Third-harmonic current of a stacked switched capacitor

A switched capacitor for antenna tuning has a stack of N MOS devices in series. When the branch is off, the stack carries the RF voltage and acts as a capacitor that depends weakly on voltage. This page derives the third-harmonic current of the off stack when the devices are widened with N so that the total small-signal capacitance stays at C0.

1. Premises and conventions

(a) Each off device is a two-terminal, lossless capacitor. All N devices are identical.

(b) C(v) is the differential capacitance, C = dq/dv, where v is the voltage across one device and q its charge, with q(0) = 0. It follows

C(v) = N C0 (1 + c2 v²).   (1)

The coefficient c2 has the unit 1/V² and does not depend on N. The law is used where 1 + c2 v² > 0.

(c) The nodes between devices are initially neutral and isolated: no charge leaves them through bias resistors, gates or the substrate.

(d) An ideal source imposes the voltage V cos ωt across the whole stack. V is a peak value, and the source holds the voltage free of harmonics whatever current flows.

(e) Harmonic amplitudes are peak values. A ratio of two current amplitudes A and B is expressed in decibels as 20 log₁₀(A/B).

The factor N in (1) keeps the total constant. At v = 0 each device has the capacitance N C0, and N equal capacitors in series give N C0/N = C0.

2. The voltage divides equally

Integrating (1) from 0 to v gives the charge of one device:

q(v) = N C0 (v + c2 v³/3).   (2)

The node between devices k and k+1 holds one plate of each, with the charges −q_k and +q_(k+1). By premise (c) their sum stays zero, so q_(k+1) = q_k. All devices therefore carry the same charge at every instant.

Since dq/dv = C(v) > 0 in the range used, q(v) is strictly increasing, and one charge belongs to one voltage. Equal charges thus mean equal device voltages. These add up to the imposed voltage, so

v(t) = (V/N) cos ωt.   (3)

The nonlinearity does not disturb the equal division, because it is the same in every device.

3. The current

The same current flows through all devices. By the chain rule it is

i = dq/dt = C(v) dv/dt.

From (3), dv/dt = −(ωV/N) sin ωt. Inserting this and (1) gives

i = −N C0 [1 + c2 (V²/N²) cos² ωt] (ωV/N) sin ωt
  = −ω C0 V [sin ωt + (c2 V²/N²) cos² ωt sin ωt].   (4)

The factor N from the wider device cancels the factor 1/N from the divided voltage. What remains of the stacking is the 1/N² in the nonlinear term, which comes from the square of the device voltage.

4. Separating the harmonics

Write θ = ωt. The product in (4) is reduced in two steps. First,

cos²θ sin θ = cos θ (sin 2θ)/2.

Then sin 2θ cos θ = (sin 3θ + sin θ)/2 gives

cos²θ sin θ = (sin θ + sin 3θ)/4.   (5)

With (5), equation (4) becomes

i = −ω C0 V { [1 + c2 V²/(4N²)] sin ωt + [c2 V²/(4N²)] sin 3ωt }.   (6)

The current contains the fundamental and the third harmonic. Their amplitudes are

I1 = ω C0 V [1 + c2 V²/(4N²)],   (7)

I3 = ω C0 |c2| V³/(4N²).   (8)

The bracket in (7) is positive, because premise (b) requires c2 V²/N² > −1. The absolute value in (8) makes I3 an amplitude for either sign of c2; the sign itself sets the phase of the third harmonic.

5. What the result says

Doubling N. At fixed ω, C0, c2 and V, replacing N by 2N divides I3 by 4. In decibels the reduction is 20 log₁₀ 4 = 12.04 dB.

Device voltage. With the peak device voltage u = V/N, (7) and (8) give

I3/I1 = (|c2| u²/4)/(1 + c2 u²/4).   (9)

The relative third harmonic depends on the stack through u alone. If V and N are both doubled, the ratio stays the same.

Width. Suppose that off capacitance is proportional to gate width, that on-resistance is inversely proportional to it, and that a single device of width W1 has the capacitance C0 and the on-resistance R1. Each device in the stack then has the width N W1 and the on-resistance R1/N. The N devices in series have the on-resistance N · R1/N = R1, independent of N, while their total gate width is N · N W1 = N² W1. Each doubling of N thus costs four times the total gate width.

6. Three variations

Capacitance defined as a charge ratio. If the same polynomial describes q/v instead of dq/dv, the charge is q = N C0 (v + c2 v³). Its cubic term is three times that in (2), so the third-harmonic current is 3ω C0 |c2| V³/(4N²). A value of c2 has to be used with the definition by which it was extracted.

Devices of fixed size. If each device keeps the capacitance C0 (1 + c2 v²) for every N, the current in (4) is divided by N. The third harmonic becomes ω C0 |c2| V³/(4N³) and falls by 18.06 dB per doubling. The fundamental is divided by N as well, so the ratio (9) is unchanged. The additional reduction comes from the smaller total capacitance.

A linear term. Let C(v) = N C0 (1 + c1 v + c2 v²), with all devices oriented the same way and C(v) > 0. The argument of section 2 still holds. The added current is

−ω C0 (c1 V²/N) cos ωt sin ωt = −ω C0 [c1 V²/(2N)] sin 2ωt.

This is a second harmonic, which falls by 6.02 dB per doubling of N. The third harmonic (8) is unchanged.

7. Numerical illustration

Consider a model antenna-tuning branch in its off state at a frequency of 900 MHz, with a peak voltage of 20 V across the stack. The assumed total capacitance is C0 = 0.2 pF and the assumed coefficient is c2 = 0.002 V⁻². Stacks of 8 and 16 devices are compared, with the device width scaled to keep C0 constant.

For N = 8:

Peak device voltage: V/N = 2.50 V
Peak relative change of capacitance: c2 V²/N² = 1.25 %
Fundamental current, from (7): I1 = 22.7 mA
Third-harmonic current, from (8): I3 = 70.7 µA
Ratio I3/I1: -50.1 dB

For N = 16:

Peak device voltage: V/N = 1.25 V
Peak relative change of capacitance: c2 V²/N² = 0.312 %
Fundamental current, from (7): I1 = 22.6 mA
Third-harmonic current, from (8): I3 = 17.7 µA
Ratio I3/I1: -62.2 dB

The third harmonic lies at 2.70 GHz. Doubling the number of devices lowers its current by 12.04 dB, in agreement with section 5. Under the width scaling of that section, the longer stack needs 4 times the total gate width and has the same on-resistance.

The third-harmonic current I3 from (8) is plotted against the peak voltage V across the stack for N = 4, 8 and 16, with the frequency of 900 MHz, C0 = 0.2 pF and c2 = 0.002 V⁻² held fixed. On the logarithmic axes the curves are parallel straight lines, and each doubling of N lowers the current by the same factor of 4 at every voltage.

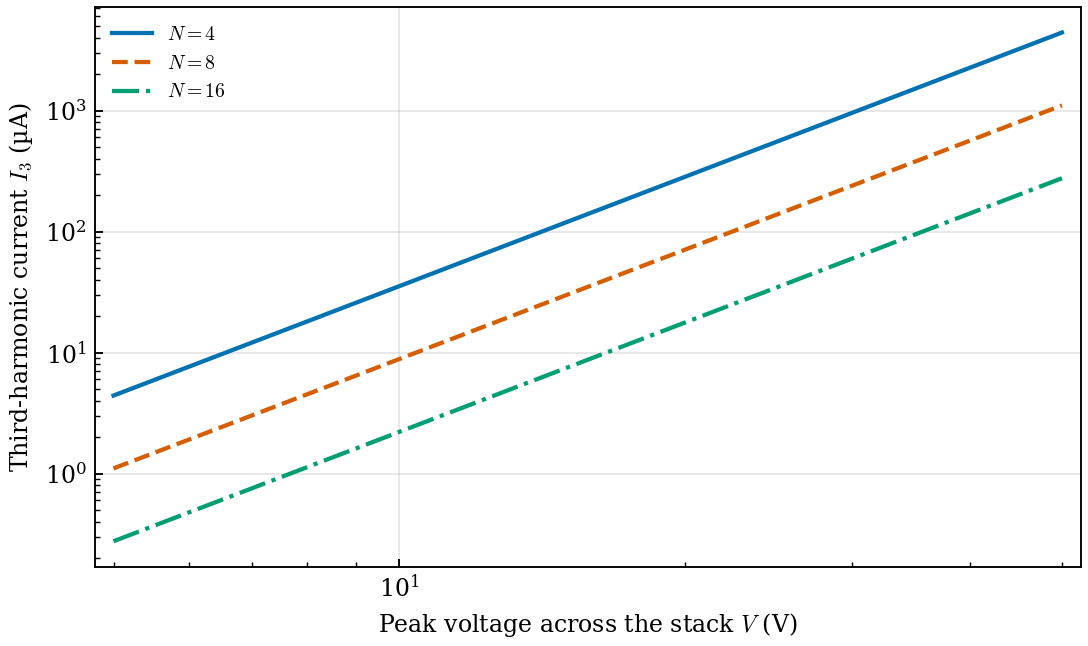

